# Inverse problem: level depth and decay constant from Al⁺ ionisation probabilities

**Task.** Aluminium atoms leave a surface along its normal. The fraction $P$ that leaves as Al⁺ is given at three kinetic energies, for a clean Al(100) surface and for the same face with a trace adsorbate. Find the depth $\delta$ of the atomic level below the Fermi level of the clean surface, the decay constant $\gamma$ of the level width, and their standard errors.

## Data

All readings are made up for this exercise and rounded as data are.

| Kinetic energy (eV) | $P$, clean | $P$, with adsorbate |
|---|---|---|
| 1000 | 0.00532 | 0.00223 |
| 2000 | 0.0211 | 0.0119 |
| 4000 | 0.0580 | 0.0376 |

- Each $P$ has an independent relative standard error $r$ = 0.03, rounding included.
- All six share one calibration factor $1+\kappa$, where $\kappa$ has mean zero and standard error $\sigma_\kappa$ = 0.05.
- The adsorbate lowers the work function by $w$ = 0.30 ± 0.01 eV.
- The atomic mass is 26.98 amu.

The errors in $r$, $\kappa$ and $w$ are independent of each other.

## Model and premises

One spinless orbital of energy $\varepsilon_a=E_F-\delta$ stands for the valence level. Filled, it makes a neutral atom; empty, it makes Al⁺. Its energy is fixed relative to the vacuum level, the normal speed $v$ is constant, and the metal is at zero temperature. The orbital couples to metal states $k$ through $V_k e^{-\gamma vt/2}$, starting at $t=0$ from an uncorrelated state. The band is wide, with an energy-independent half-width

$$\Delta(t)=\pi\sum_k|V_k|^2e^{-\gamma vt}\,\delta_{\rm D}(\varepsilon-\varepsilon_k)=\Delta_0e^{-\gamma vt},$$

where $\delta_{\rm D}$ is the Dirac delta. Strong initial coupling means $\Delta_0/(\hbar\gamma v)\to\infty$. The adsorbate changes neither $\gamma$ nor the level's energy relative to vacuum.

## From the model to the probability

Eliminating the metal operators in the wide-band limit gives

$$i\hbar\,\dot c_a=(\varepsilon_a-i\Delta)\,c_a+\sum_kV_ke^{-\gamma vt/2}e^{-i\varepsilon_kt/\hbar}c_k(0).$$

Define

$$u(t)=\frac1\hbar\int_t^\infty\Delta(t')\,dt'=\frac{\Delta(t)}{\hbar\gamma v}.$$

The initial amplitude of the orbital is multiplied by $e^{-u(0)}$, which vanishes for strong initial coupling. The final occupation therefore comes from the filled metal states:

$$n=\frac{1}{\pi\hbar^2}\int_{-\infty}^{E_F}d\varepsilon\left|\int_0^\infty dt\,\sqrt{\Delta(t)}\;e^{-i(\varepsilon-\varepsilon_a)t/\hbar}\,e^{-u(t)}\right|^2 .$$

Put $y=(\varepsilon-\varepsilon_a)/(\hbar\gamma v)$ and use $u$ as the integration variable, with $dt=-du/(\gamma vu)$. Apart from a phase, the time integral becomes

$$\sqrt{\frac{\hbar}{\gamma v}}\int_0^\infty u^{-1/2+iy}e^{-u}\,du=\sqrt{\frac{\hbar}{\gamma v}}\;\Gamma\!\left(\tfrac12+iy\right).$$

Since $|\Gamma(\tfrac12+iy)|^2=\pi/\cosh\pi y$, the occupation is the integral of $1/\cosh\pi y$ over the filled energies. Over all energies this integral is 1, so the ion probability is the part above $E_F$:

$$P=1-n=\int_{\delta/(\hbar\gamma v)}^{\infty}\frac{dy}{\cosh\pi y}=\frac2\pi\arctan\!\left[\exp\!\left(-\frac{\pi\delta}{\hbar\gamma v}\right)\right].$$

## Making the data linear

Solving for the exponent gives

$$X\equiv-\ln\tan\frac{\pi P}{2}=\frac Sv,\qquad S=\frac{\pi\delta}{\hbar\gamma}.$$

One surface thus fixes the ratio $\delta/\gamma$ but not the two parameters separately. Lowering the work function raises $E_F$ relative to the level, so the depth becomes $\delta+w$. With $S_0$ for the clean surface, $S_1$ for the treated one and $D=S_1-S_0$,

$$D=\frac{\pi w}{\hbar\gamma}\quad\Rightarrow\quad \gamma=\frac{\pi w}{\hbar D},\qquad \delta=\frac{wS_0}{D}.$$

## Fitting the slopes

Differentiating $X$ gives

$$dX=-\frac{\pi}{\sin\pi P}\,dP=-g\,\frac{dP}{P},\qquad g=\frac{\pi P}{\sin\pi P}.$$

To first order, the independent error of $X_i$ is $rg_i$. For each surface, weighted least squares through the origin gives

$$S=\frac{\sum_iX_i/(g_i^2v_i)}{\sum_i1/(g_i^2v_i^2)},\qquad \sigma_S=\frac{r}{\sqrt{\sum_i1/(g_i^2v_i^2)}} .$$

With $v=\sqrt{2E/m}$, where $E$ is the kinetic energy and $m$ the atomic mass, the transformed readings are:

| $v$ (km/s) | $X$, clean | $X$, with adsorbate |
|---|---|---|
| 84.6 | 4.78 | 5.65 |
| 120 | 3.41 | 3.98 |
| 169 | 2.39 | 2.83 |

The slopes are

- $S_0$ = 405.5 ± 1.9 km/s
- $S_1$ = 477.6 ± 1.9 km/s

These errors are the independent part. The sum of squared residuals, each divided by $rg_i$, is 0.70. This is below 4, the number of readings minus the number of fitted slopes.

The fitted line for the surface with adsorbate is steeper than the line for the clean surface, and the gap between them grows in proportion to $1/v$. The lines show $X=S/v$ with the slopes fixed at $S_0$ = 405.5 km/s and $S_1$ = 477.6 km/s, and the points are the transformed readings. The difference between the two slopes is $D$, which separates $\gamma$ from $\delta$ once $w$ is known.

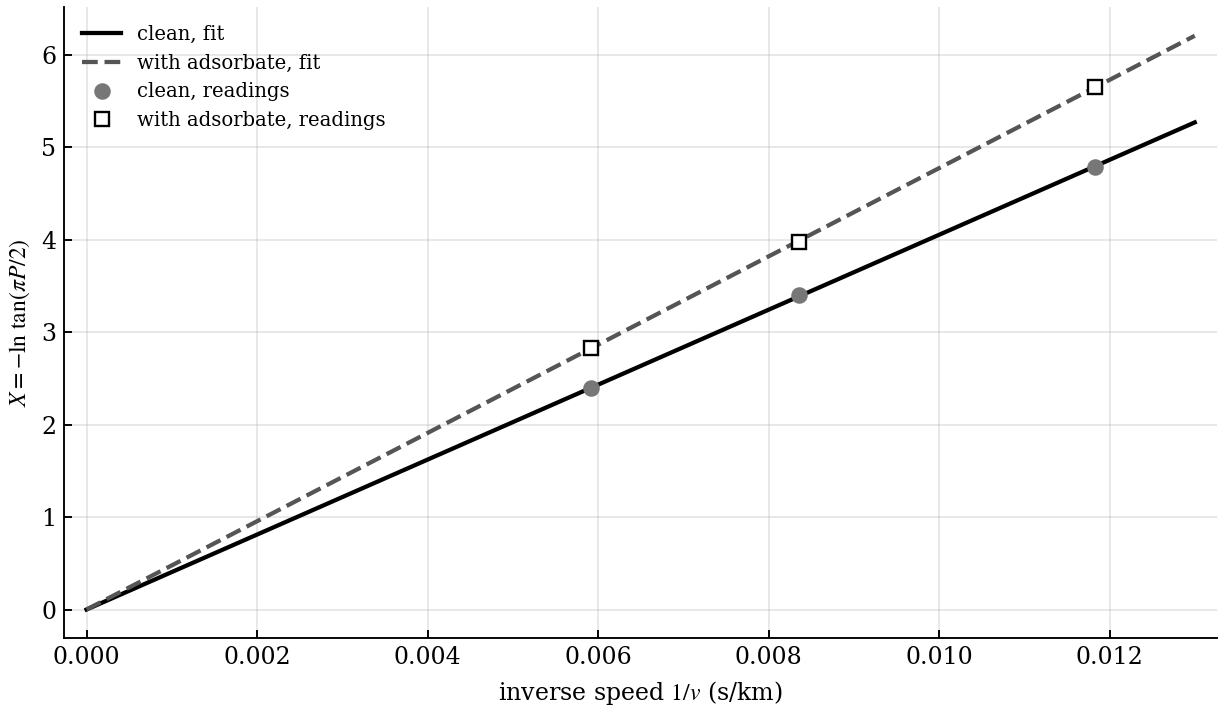

## How the errors carry through

**Independent errors and work function.** Taking logarithmic differentials of the two solutions,

$$\frac{d\gamma}{\gamma}=\frac{dw}{w}-\frac{dS_1-dS_0}{D},\qquad
\frac{d\delta}{\delta}=\frac{dw}{w}+\frac{S_1}{D}\left(\frac{dS_0}{S_0}-\frac{dS_1}{S_1}\right).$$

The factor $S_1/D$ = 6.62 amplifies the relative slope errors in $\delta$, because $D$ is a difference of two larger numbers.

**Common calibration.** A factor $1+\kappa$ on every reading shifts $X_i$ by $-\kappa g_i$. With the weights held fixed, each slope shifts by $-\kappa B$, where

$$B=\frac{\sum_i1/(g_iv_i)}{\sum_i1/(g_i^2v_i^2)} .$$

Inserting this into the differentials gives the relative shifts $\kappa C_\gamma$ and $\kappa C_\delta$, with

$$C_\gamma=\frac{B_1-B_0}{D},\qquad C_\delta=\frac{B_1-B_0S_1/S_0}{D}.$$

Here $C_\gamma$ = −5.0 × 10⁻⁴ and $C_\delta$ = −0.26. The calibration error nearly cancels in $\gamma$: its relative effect there is less than a tenth of that in $\delta$. A calibration that reads too high makes $\delta$ come out too small.

**Sum.** Adding the independent contributions in quadrature,

$$\left(\frac{\sigma_\gamma}{\gamma}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\frac{\sigma_{S_0}^2+\sigma_{S_1}^2}{D^2}+\sigma_\kappa^2C_\gamma^2,$$

$$\left(\frac{\sigma_\delta}{\delta}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\frac{S_1^2}{D^2}\left(\frac{\sigma_{S_0}^2}{S_0^2}+\frac{\sigma_{S_1}^2}{S_1^2}\right)+\sigma_\kappa^2C_\delta^2 .$$

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $\gamma$ (nm⁻¹) | 19.9 | 1.0 |
| $\delta$, clean surface (eV) | 1.69 | 0.092 |

The compiled work function of Al(100) is $\phi$ = 4.31 eV (Richard Tran 2019). Taken without error, it places the model level at $\phi+\delta$ = 6.00 eV below vacuum, with the same standard error as $\delta$. These are parameters of the model for the made-up readings.

The ratio $\delta/\gamma=\hbar S_0/\pi$ does not contain $w$ or $D$. Its relative standard error,

$$\sqrt{\left(\frac{\sigma_{S_0}}{S_0}\right)^2+\left(\frac{\sigma_\kappa B_0}{S_0}\right)^2},$$

is 1.4 %, against 5.5 % for $\delta$ and 5.0 % for $\gamma$. The data therefore fix the ratio more tightly than either parameter, and the errors of $\delta$ and $\gamma$ must be quoted as correlated.